# Finite-depth correction for a small heat source above an isothermal back face

## What I want to show

A tungsten contact sits on a sapphire wafer whose back is bonded to a metal sink. I model the wafer as a slab $0<z<t$, unbounded sideways, with constant isotropic conductivity $k$. Heat $Q$ enters steadily through a contact region $S$ of the top face $z=0$. The rest of that face is adiabatic. The back face $z=t$ is held at the sink temperature, with no interface resistance, and $\theta$ is the temperature rise above it. I count the resistance from the sapphire surface under the contact to the back face, so the drop inside the tungsten is not part of it.

The region $S$ fits in a disc of radius $a$, so two of its points are at most $2a$ apart. I write the entering flux as $Q\,p(\mathbf x)$ with $p\ge 0$ and $\int p\,dA=1$. Two kinds of contact have to be covered.

- **Prescribed flux.** The profile $p$ is given. The resistance is $R=\frac1Q\int w\,\theta\,dA$ with a fixed weight $w\ge0$ on $S$, $\int w\,dA=1$. The area mean and the temperature at a chosen point are both of this form.
- **Isothermal contact.** The rise is a constant $\theta_c$ on $S$, $R=\theta_c/Q$, and the profile adjusts itself to the slab.

$R_{\rm half}$ is the resistance of the same contact on a half-space of the same $k$, with $\theta\to0$ far away. For prescribed flux, $p$ and $w$ are the same in both problems, and I take $R_{\rm half}$ to be finite. The claim is

$$R=R_{\rm half}-\frac{\ln 2}{2\pi k t}+O\!\left(\frac{a^2}{k t^3}\right),$$

with the same second term for every shape and profile. I abbreviate $L=\ln2/(2\pi kt)$.

## Derivation 1: images in real space

**The kernel.** Let heat $Q$ enter at one point of the top face. On a half-space the rise at distance $r$ is $Q/(2\pi k r)$. For the slab I place copies at $z=2nt$ with sign $(-1)^n$:

$$\theta(\rho,z)=\frac{Q}{2\pi k}\sum_{n=-\infty}^{\infty}\frac{(-1)^n}{\sqrt{\rho^2+(z-2nt)^2}} .$$

The arrangement is even about $z=0$, so the top face is adiabatic away from the source. The reflection $z\to 2t-z$ sends copy $n$ to copy $1-n$, which has the opposite sign, so $\theta=0$ at $z=t$. For $0\le z\le t$ the terms with $n\ge1$, and those with $n\le-1$, alternate and shrink to zero. Each of these two sums converges and is at most $1/\rho$ in size, so $\theta\to0$ as $\rho\to\infty$. Two such solutions would differ by a regular harmonic function that vanishes on the back face and far away and has no flux through the top. By the maximum principle that difference is zero.

On the top face, the rise per unit heat is therefore $G_h(\rho)+g(\rho)$, with

$$G_h=\frac1{2\pi k\rho},\qquad g(\rho)=\frac1{\pi k}\sum_{n=1}^\infty\frac{(-1)^n}{\sqrt{\rho^2+4n^2t^2}} .$$

**Its value at zero separation.** The series $\sum_{n\ge1}(-1)^n/n=-\ln2$ gives

$$g(0)=\frac{1}{2\pi kt}\sum_{n=1}^\infty\frac{(-1)^n}{n}=-\frac{\ln2}{2\pi kt}=-L .$$

**Its variation across the contact.** With $x_n=2nt$, set

$$d_n=\frac1{x_n}-\frac1{\sqrt{x_n^2+\rho^2}},\qquad g(\rho)-g(0)=\frac1{\pi k}\sum_{n=1}^\infty(-1)^{n+1}d_n .$$

The $d_n$ are non-negative and decrease to zero, because $-x^{-2}+x(x^2+\rho^2)^{-3/2}\le0$. The alternating sum thus lies between $0$ and $d_1$. Since $(1+u)^{-1/2}\ge1-u/2$ for $u\ge0$, I have $d_1\le\rho^2/(2x_1^3)=\rho^2/(16t^3)$, and so

$$-L\;\le\; g(\rho)\;\le\;-L+\frac{\rho^2}{16\pi k t^3}.$$

**Prescribed flux.** Superposition gives

$$R-R_{\rm half}=\iint w(\mathbf x)\,g(|\mathbf x-\mathbf x'|)\,p(\mathbf x')\,dA\,dA' .$$

Both weights are non-negative and integrate to one, and $\rho\le2a$. Hence

$$-L\;\le\;R-R_{\rm half}\;\le\;-L+\frac{a^2}{4\pi kt^3}.$$

**Isothermal contact.** Let $p_0$ be the profile on the half-space and $p_t$ the one on the slab. Both are non-negative: by the maximum principle the contact is the hottest place, so heat leaves it everywhere. On $S$,

$$\int G_h\,p_0\,dA'=R_{\rm half},\qquad \int(G_h+g)\,p_t\,dA'=R .$$

I multiply the second equation by $p_0$ and integrate over $S$. Because $G_h$ is symmetric, the first equation turns $\iint p_0G_hp_t$ into $R_{\rm half}\int p_t\,dA=R_{\rm half}$. What remains is

$$R=R_{\rm half}+\iint p_0\,g\,p_t\,dA\,dA' .$$

This has the same form as before, with $w=p_0$ and $p=p_t$, so the same two bounds hold. I never needed to know how the profile changes with $t$. This completes the first derivation.

**The next coefficient.** For later comparison I expand one order further. For $u\ge0$, $1-(1+u)^{-1/2}$ lies below $u/2$ by at most $3u^2/8$. So $d_n=\rho^2/(2x_n^3)$ up to an error of at most $3\rho^4/(8x_n^5)$, which is summable. With $\sum_{n\ge1}(-1)^{n+1}/n^3=\frac34\zeta(3)$,

$$g(\rho)=-L+\frac{3\zeta(3)}{64\pi k t^3}\,\rho^2+O\!\left(\frac{\rho^4}{kt^5}\right).$$

## Derivation 2: in-plane Fourier transform and a minimum principle

Now I start again from the heat equation, with no point source and no images.

**Transfer function.** I use $\hat f(\boldsymbol\lambda)=\int f(\mathbf x)\,e^{-i\boldsymbol\lambda\cdot\mathbf x}\,d^2x$, with $1/(2\pi)^2$ in the inverse, and $\lambda=|\boldsymbol\lambda|$. Laplace's equation becomes $\partial_z^2\hat\theta=\lambda^2\hat\theta$. The conditions are $\hat\theta=0$ at $z=t$ and $-k\,\partial_z\hat\theta=Q\hat p$ at $z=0$. The solution is

$$\hat\theta=\frac{Q\hat p}{k\lambda}\,\frac{\sinh\lambda(t-z)}{\cosh\lambda t},\qquad \hat\theta\big|_{z=0}=Q\hat p\,\frac{\tanh\lambda t}{k\lambda}.$$

For the half-space the decaying solution gives $Q\hat p/(k\lambda)$ at the top.

**Prescribed flux.** By Parseval's theorem, the difference of the two resistances is

$$R-R_{\rm half}=-\int\frac{d^2\lambda}{4\pi^2}\,\hat w^*\hat p\,\frac{1-\tanh\lambda t}{k\lambda}.$$

Averaging $\hat w^*\hat p$ over the direction of $\boldsymbol\lambda$ turns each phase factor into $J_0(\lambda\rho)$, where $\rho=|\mathbf x-\mathbf x'|$. I write $\langle\cdot\rangle_{wp}$ for the average over pairs of points weighted by $w(\mathbf x)\,p(\mathbf x')$. With $s=\lambda t$,

$$R-R_{\rm half}=-C_{wp},\qquad C_{wp}=\frac{1}{2\pi kt}\int_0^\infty(1-\tanh s)\,\big\langle J_0(s\rho/t)\big\rangle_{wp}\,ds .$$

Since $J_0(y)$ is the mean of $\cos(y\cos\varphi)$ over $\varphi$, and $1-v^2/2\le\cos v\le1$, it obeys $1-y^2/4\le J_0(y)\le1$. Two integrals are then needed. The first is

$$\int_0^\infty(1-\tanh s)\,ds=\Big[s-\ln\cosh s\Big]_0^\infty=\ln2 .$$

For the second I expand $1-\tanh s=2\sum_{m\ge1}(-1)^{m+1}e^{-2ms}$ and use $\int_0^\infty s^2e^{-2ms}ds=1/(4m^3)$:

$$\int_0^\infty s^2(1-\tanh s)\,ds=\frac12\sum_{m=1}^\infty\frac{(-1)^{m+1}}{m^3}=\frac{3\zeta(3)}8 .$$

Together they give

$$L-B\langle\rho^2\rangle_{wp}\;\le\;C_{wp}\;\le\;L,\qquad B=\frac{3\zeta(3)}{64\pi kt^3}.$$

As $\langle\rho^2\rangle_{wp}\le4a^2$, this is the claim for prescribed flux. The coefficient $B$ agrees with the one found from the images.

**Isothermal contact.** Here I use an energy instead of reciprocity. For densities on $S$ of finite energy, let

$$E[p]=\int\frac{d^2\lambda}{4\pi^2}\,|\hat p|^2\,\frac{\tanh\lambda t}{k\lambda},\qquad E_h[p]=\int\frac{d^2\lambda}{4\pi^2}\,\frac{|\hat p|^2}{k\lambda}.$$

Both are non-negative. Let $p_t$ be the isothermal profile on the slab, and add a change $\delta$ with $\int\delta\,dA=0$. The cross term is $2R\int\delta\,dA=0$, because the rise per unit heat is the constant $R$ on $S$. So $E[p_t+\delta]=R+E[\delta]\ge R$: the isothermal profile minimises $E$ at fixed total heat, and the minimum is $R$. In the same way $p_0$ minimises $E_h$, with minimum $R_{\rm half}$.

By definition $E[p]=E_h[p]-C_{pp}$. Using $p_0$ as a trial profile on the slab gives an upper bound:

$$R\le E[p_0]=R_{\rm half}-C_{p_0p_0}\le R_{\rm half}-L+B\langle\rho^2\rangle_{p_0p_0}.$$

Using $p_t$ as a trial profile on the half-space gives a lower bound:

$$R=E_h[p_t]-C_{p_tp_t}\ge R_{\rm half}-L .$$

The last step needs $p_t\ge0$, which holds because the contact is the hottest place. The two bounds enclose the claim, and the upper one contains the half-space profile alone.

## Numbers for the contact on sapphire

I take $a=$ 50 µm, $t=$ 430 µm and $k=$ 30 W/(m K), the compiled lattice value for corundum at 300 K (Toher 2017), used here as an isotropic constant. Then $L=$ 8.55 K/W.

The half-space values come from the formulas above.

- **Isothermal disc.** The profile $p_0=1/(2\pi a\sqrt{a^2-r^2})$ has $\hat p_0=\sin(\lambda a)/(\lambda a)$. Weber's integral $\int_0^\infty J_0(\lambda r)\sin(\lambda a)\,d\lambda/\lambda=\pi/2$ for $r<a$ makes the rise constant, with $R_{\rm half}=1/(4ka)$.
- **Uniform disc, mean rise.** With $\hat p=2J_1(\lambda a)/(\lambda a)$ and $\int_0^\infty J_1^2(y)\,dy/y^2=4/(3\pi)$, $R_{\rm half}=8/(3\pi^2ka)$.
- **Uniform disc, rise at the centre.** Integrating $G_h$ over the disc gives $R_{\rm half}=1/(\pi ka)$.
- **Uniform square of side $b=2a$, mean rise.** Averaging $1/\rho$ over all pairs of points, in polar coordinates for their separation, gives $\frac8b\int_0^{\pi/4}\left(\frac12-\frac{\tan\varphi}6\right)\frac{d\varphi}{\cos\varphi}$. Hence $R_{\rm half}=\frac{1}{2\pi kb}\left[4\ln(1+\sqrt2)-\frac43(\sqrt2-1)\right]$.

In every row $R$ lies between $R_{\rm half}-L$ and that value plus $B\langle\rho^2\rangle$. For the isothermal disc the average is taken with $p_0$ twice.

| Contact | $\langle\rho^2\rangle$ | $R_{\rm half}$ (K/W) | $R_{\rm half}-L$ (K/W) | $B\langle\rho^2\rangle$ (K/W) |
|---|---|---|---|---|
| Isothermal disc | $4a^2/3$ | 166.67 | 158.11 | 0.025 |
| Uniform disc, mean | $a^2$ | 180.13 | 171.57 | 0.019 |
| Uniform disc, centre | $a^2/2$ | 212.21 | 203.65 | 0.0094 |
| Uniform square, mean | $4a^2/3$ | 157.73 | 149.18 | 0.025 |

The half-space resistance depends on the shape, the profile and the way the temperature is read. The subtracted $L$ does not. For the isothermal disc, $L/R_{\rm half}=2\ln2\,a/(\pi t)$, here 5.1 %.

As the wafer gets thicker, the reduction $R_{\rm half}-R$ approaches $L$ from below for all three disc contacts; on thin wafers it falls furthest short for the isothermal disc. The curves show this reduction divided by $L$ as a function of $t$, with the contact radius held at $a=$ 50 µm and without dropping the higher-order terms.

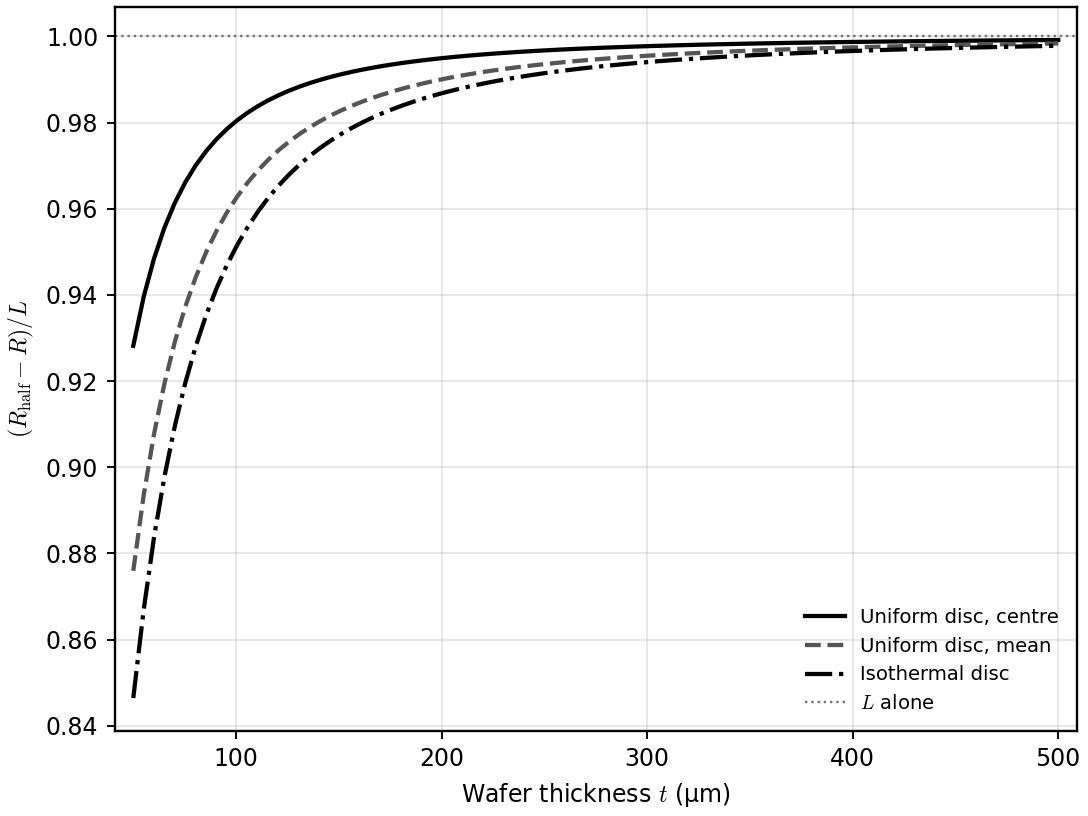

## What each route assumes

**Both routes** assume steady conduction with constant isotropic $k$, an unbounded slab, an adiabatic top outside the contact and a back face at one temperature. They take the entering flux as non-negative. For prescribed flux this is a premise, as is the non-negative weight $w$. For an isothermal contact it follows from the maximum principle.

**The image route** also assumes that the two faces are parallel planes, one purely adiabatic and one purely isothermal, so that repeated reflection with signs satisfies both conditions. Its isothermal case rests on the symmetry of the half-space kernel.

**The Fourier route** assumes that the slab is the same at every lateral position, so that each in-plane wavevector can be solved separately. The back face enters through the factor $\tanh\lambda t$. Its isothermal case rests on profiles of finite energy and on the positive sign of $\tanh(\lambda t)/\lambda$, which makes the isothermal profile a minimum.

Neither route assumes that $a/t$ is small in order to obtain its bounds. Smallness of $a/t$ enters when the term of order $a^2/(kt^3)$ is dropped beside $L$.